Nitride recess under a fluorocarbon film: when R₀L/G is a bound and when it is not

STATEMENT

A fluorocarbon plasma opens a contact through SiO₂ and reaches a Si₃N₄ stop layer. Let R₀ be the etch rate of bare nitride, h the thickness of the film that forms on the nitride, L the attenuation length of the etch rate in the film, and G the growth rate of the film on the bare surface. The nitride etches at R₀ exp(−h/L).

1. Film growing without limit at constant rate G. The total nitride loss is bounded, and its limit at long time is

D_B = R₀L/G.

2. Film saturating at a finite thickness h_s. The nitride loss has no bound. It finally grows at the residual rate

R_s = R₀ exp(−h_s/L).

3. Lower limit for a saturating film. If the film starts at zero thickness, never grows faster than G and never exceeds h_s, the loss D(t) satisfies, for t ≥ h_s/G,

D(t) ≥ R₀L/G + R_s (t − t*), with t* = (h_s + L)/G.

The value R₀L/G is therefore reached no later than t*, and surpassed after it.

4. Film saturating by first-order removal. With s = h_s/L, τ = h_s/G and S(z) = Σ zⁿ/(n·n!), summed from n = 1 to ∞,

D(t) = R_s { t + τ [S(s) − S(s exp(−t/τ))] }.

The error treated below is the use of result 1 for a film that obeys result 2.

CONVENTIONS AND PREMISES

Time t starts when the oxide clears at the point considered, so t is the local overetch time. At t = 0 the nitride is bare, h = 0. The loss D is the depth of nitride removed along the surface normal, counted positive, with D(0) = 0. The parameters R₀, L, G and h_s are positive and constant in time. R₀ refers to nitride, not to the oxide above it. 

The numerical setting is a model stop layer with these assumed parameters:

bare-nitride etch rate R₀ = 3 nm/s
initial film growth rate G = 0.5 nm/s
attenuation length L = 1 nm
saturated film thickness h_s = 2.5 nm

The overetch lasts 60 s. The question is how thick the nitride must be to survive it. All numerical results belong to this model.

WRONG ATTEMPT: ITS CONCLUSION IS FALSE

The attempt below contains an error and reaches a wrong layer thickness.

(W1) The film attenuates the etch rate, so dD/dt = R₀ exp(−h/L).

(W2) The film grows at the rate G, so dh/dt = G for all t ≥ 0.

(W3) Division of W1 by W2 gives dD/dh = (R₀/G) exp(−h/L).

(W4) Integration over h from 0 to ∞ gives the total loss R₀L/G.

(W5) With the assumed parameters this is 6 nm. A nitride layer of that thickness survives any overetch, and in particular one of 60 s.

Wrong answer: a nitride thickness of 6 nm is sufficient.

THE SYMPTOM

Two checks expose the answer without a solution of the film equation.

First, compare thicknesses. Line W2 makes the film Gt thick. At the end of the overetch this would be 30 nm, whereas the film saturates at 2.5 nm. The attempt uses a film that the premises exclude.

Second, compare losses. Since h never exceeds h_s, the etch rate never falls below R_s. In the model

R_s = R₀ exp(−h_s/L) = 0.246 nm/s.

This residual rate alone removes R_s t = 14.8 nm during the overetch. That floor is larger than the supposed upper bound of 6 nm. A quantity cannot have a lower limit above its upper limit, so the attempt is refuted.

The second check becomes decisive when R_s t > R₀L/G. Cancelling R₀ gives the condition

t > (L/G) exp(h_s/L),

which is 24.4 s in the model. At shorter times this check is silent, but its silence does not establish the bound. The sharper time t* of result 3 is 7 s.

THE FAULTY LINE

Line W2 is faulty. G is the growth rate on the bare surface, and the attempt extends it to all later times. For a film that saturates, growth at G cannot continue once h has reached h_s.

Lines W3 and W4 inherit the fault. W3 divides by a growth rate that does not vanish, and W4 integrates over thicknesses above h_s that the film never attains. The integral in W4 is evaluated correctly; it gives the limiting loss for a film that grows without limit at the constant rate G. Line W1 is sound and remains in the mended derivation.

PROOF OF RESULT 1: CONSTANT GROWTH

For constant growth, h = Gt. The loss up to time t is

D(t) = ∫₀ᵗ R₀ exp(−Gt′/L) dt′ = (R₀L/G) [1 − exp(−Gt/L)].

The bracket is less than 1 at every finite time and tends to 1 as t → ∞. Hence R₀L/G is the least upper bound of the loss, approached but not attained at finite time. The premise that carries the proof is h = Gt without an upper limit.

PROOF OF RESULTS 2 AND 3: A LIMIT ON THE FILM

Let the film satisfy h(0) = 0, dh/dt ≤ G and h ≤ h_s. Integrating the growth inequality gives h ≤ Gt. Together with the thickness limit,

h(t) ≤ min(Gt, h_s).

The exponential exp(−h/L) decreases with h, so replacing h by this upper limit cannot increase the etch rate:

dD/dt ≥ R₀ exp[−min(Gt, h_s)/L].

For t ≥ h_s/G, split the time integral at h_s/G. The first part gives (R₀L/G)[1 − exp(−h_s/L)]. The second part gives R_s(t − h_s/G). Therefore

D(t) ≥ (R₀L/G)[1 − exp(−h_s/L)] + R_s(t − h_s/G).

The subtracted term in the first part equals R_s L/G. Collecting the terms in R_s yields

D(t) ≥ R₀L/G + R_s [t − (h_s + L)/G].

This is result 3. Its right side grows without limit because R_s > 0, so the loss is unbounded. If h tends to h_s, continuity of the exponential makes the etch rate tend to R_s. This completes result 2.

Equality in result 3 holds for a film that grows at G until it reaches h_s and then keeps that thickness. For the assumed parameters such a film permits a loss of 19.1 nm in 60 s. Every other film within the stated premises permits at least this loss.

MENDED DERIVATION: FIRST-ORDER SATURATION

A definite loss requires a definite growth law. The model assumes constant deposition G and a film removal rate proportional to the film thickness, with coefficient k:

(M1) dh/dt = G − kh.

The steady thickness follows from dh/dt = 0 and is h_s = G/k. Hence k = G/h_s = 1/τ, and M1 becomes

(M2) dh/dt = G(1 − h/h_s).

This replaces W2. The growth rate is G at h = 0 and vanishes at h = h_s. The difference h_s − h obeys d(h_s − h)/dt = −(h_s − h)/τ and starts at h_s. Therefore

(M3) h(t) = h_s [1 − exp(−t/τ)].

In the model τ = 5 s. Inserting M3 into W1 gives

(M4) dD/dt = R₀ exp{−s[1 − exp(−t/τ)]} = R_s exp[s exp(−t/τ)].

Set v = t′/τ and u = t/τ. Integration from the bare surface gives

(M5) D(t) = R_s τ ∫₀ᵘ exp[s exp(−v)] dv.

Expand the outer exponential:

exp[s exp(−v)] = 1 + Σ sⁿ exp(−nv)/n!, with n from 1 to ∞.

The argument s exp(−v) lies between 0 and s over the integration range. The series therefore converges uniformly there and may be integrated term by term. The constant 1 gives u, and the term of order n gives

sⁿ[1 − exp(−nu)]/(n·n!).

The sum of these terms is S(s) − S(s exp(−u)). With τu = t this gives

(M6) D(t) = R_s { t + τ [S(s) − S(s exp(−t/τ))] },

which is result 4.

At long time exp(−t/τ) tends to zero, and S(0) = 0. The loss then approaches the straight line

R_s t + R_s τ S(s).

The slope is the residual etch rate. The intercept records the additional loss while the film was thinner than h_s. For the assumed parameters the intercept is 6.87 nm.

WHERE THE BOUND DISAPPEARS IN THE THICKNESS INTEGRAL

The route of the wrong attempt can also be followed correctly. Dividing W1 by M2 gives

dD/dh = (R₀/G) exp(−h/L)/(1 − h/h_s), for 0 ≤ h < h_s.

Near h = h_s the right side behaves as R_s τ/(h_s − h). Its integral contains the logarithmic term

R_s τ ln[h_s/(h_s − h)].

By M3 the logarithm equals t/τ, so this term is R_s t. The thickness range is finite, yet the loss diverges because the film takes an infinite time to approach the end of that range. The constant denominator in W3 removed precisely this divergence.

SIZE OF THE ERROR

For the overetch of 60 s, M6 gives

D = 21.6 nm.

Mended answer: the nitride must be thicker than 21.6 nm if some of it is to remain at the end of the overetch.

The wrong answer was 6 nm. It is too small by 15.6 nm, and the mended loss is 3.61 times the supposed bound. Of the difference, R_s t supplies 14.8 nm. The remaining 0.871 nm is the transient term of M6 minus R₀L/G.

A nitride layer of the thickness proposed in W5 is etched through when D(t) = R₀L/G. Solving this equation with M6 gives t = 4.05 s. This time lies between two limits. Since the etch rate cannot exceed R₀, the loss cannot reach R₀L/G before L/G = 2 s. By result 3 it reaches that value no later than t* = 7 s.

The following rows compare the mended loss with the loss for uninterrupted growth, (R₀L/G)[1 − exp(−Gt/L)]. Lengths are in nm.

t = 2 s: film 0.824; mended loss 3.98; uninterrupted growth 3.79
t = 5 s: film 1.58; mended loss 6.65; uninterrupted growth 5.51
t = 20 s: film 2.45; mended loss 11.7; uninterrupted growth 6.00
t = 60 s: film 2.50; mended loss 21.6; uninterrupted growth 6

The mended loss is larger in every row. This follows from 1 − exp(−x) < x for x > 0: the saturating film is thinner than Gt at every positive time, so the nitride beneath it etches faster.

The comparison of the mended loss M6 with the loss for uninterrupted growth is plotted against overetch time, with R₀ = 3 nm/s, G = 0.5 nm/s, L = 1 nm and, for the saturating film, h_s = 2.5 nm. The loss for uninterrupted growth levels off at R₀L/G, whereas the mended loss crosses this value at 4.05 s and goes on rising, finally along a straight line of slope R_s.

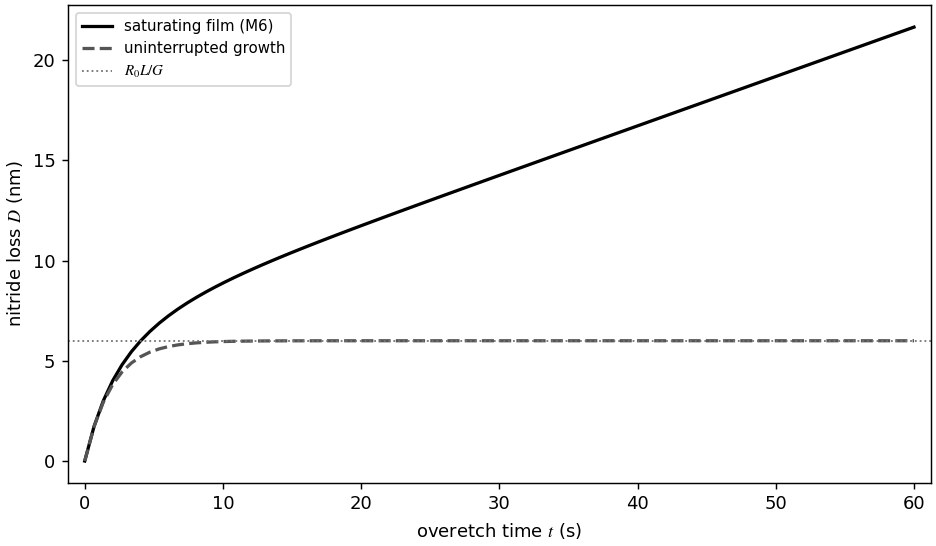

Both D(t) and R₀L/G are proportional to R₀. Their ratio is

D(t)/(R₀L/G) = s exp(−s) {t/τ + S(s) − S(s exp(−t/τ))},

which does not contain R₀. Another bare-nitride rate with the same film parameters changes the recess in nanometres but leaves the error factor unchanged.

USE FOR A GIVEN STOP LAYER

For a nitride layer of thickness d, the permitted overetch time is the solution of D(t) = d. With d = 15 nm and the assumed film parameters, M6 gives 33.0 s.

Result 3 supplies a time that needs no detailed growth law. If d ≥ (R₀L/G)[1 − exp(−h_s/L)], the layer is consumed no later than

t = t* + (d − R₀L/G)/R_s.

For the same layer this latest time is 43.5 s. Both times are shorter than the overetch of 60 s, so the layer does not survive it. The wrong attempt would have predicted at least 9 nm of nitride remaining.

A THICKER FILM AND THE ORDER OF LIMITS

A small residual rate does not by itself restore R₀L/G. Take an assumed saturated thickness of 10 nm and leave R₀, G, L and the overetch time unchanged. The residual rate then contributes R_s t = 0.00817 nm, less than one hundredth of R₀L/G. Yet M6 gives a loss of 6.79 nm, which is 1.13 times R₀L/G. The excess arises mainly during the transient, because M2 slows the film growth before saturation.

The constant-growth result follows when h_s → ∞ at fixed t. In that limit M3 becomes h = Gt, and the loss becomes (R₀L/G)[1 − exp(−Gt/L)]. Taking t → ∞ afterwards gives R₀L/G. With the limits in the opposite order, t → ∞ at fixed h_s, the loss diverges. The two limits do not commute, and a bound obtained in the first order cannot be used in the second.

UNLIMITED FILM THICKNESS IS NOT SUFFICIENT

The general condition for bounded loss is that the integral of exp(−h/L) over all times be finite. A film may grow without limit and still violate it. Consider

dh/dt = G exp(−h/L), h(0) = 0.

Its solution is h = L ln(1 + Gt/L). The etch rate is R₀/(1 + Gt/L), and integration gives

D(t) = (R₀L/G) ln(1 + Gt/L).

Both h and D grow without limit. In this case the etch rate tends to zero, but too slowly for a finite total loss. Constant growth is sufficient for the bound R₀L/G; neither a falling etch rate nor an ever thicker film is sufficient alone.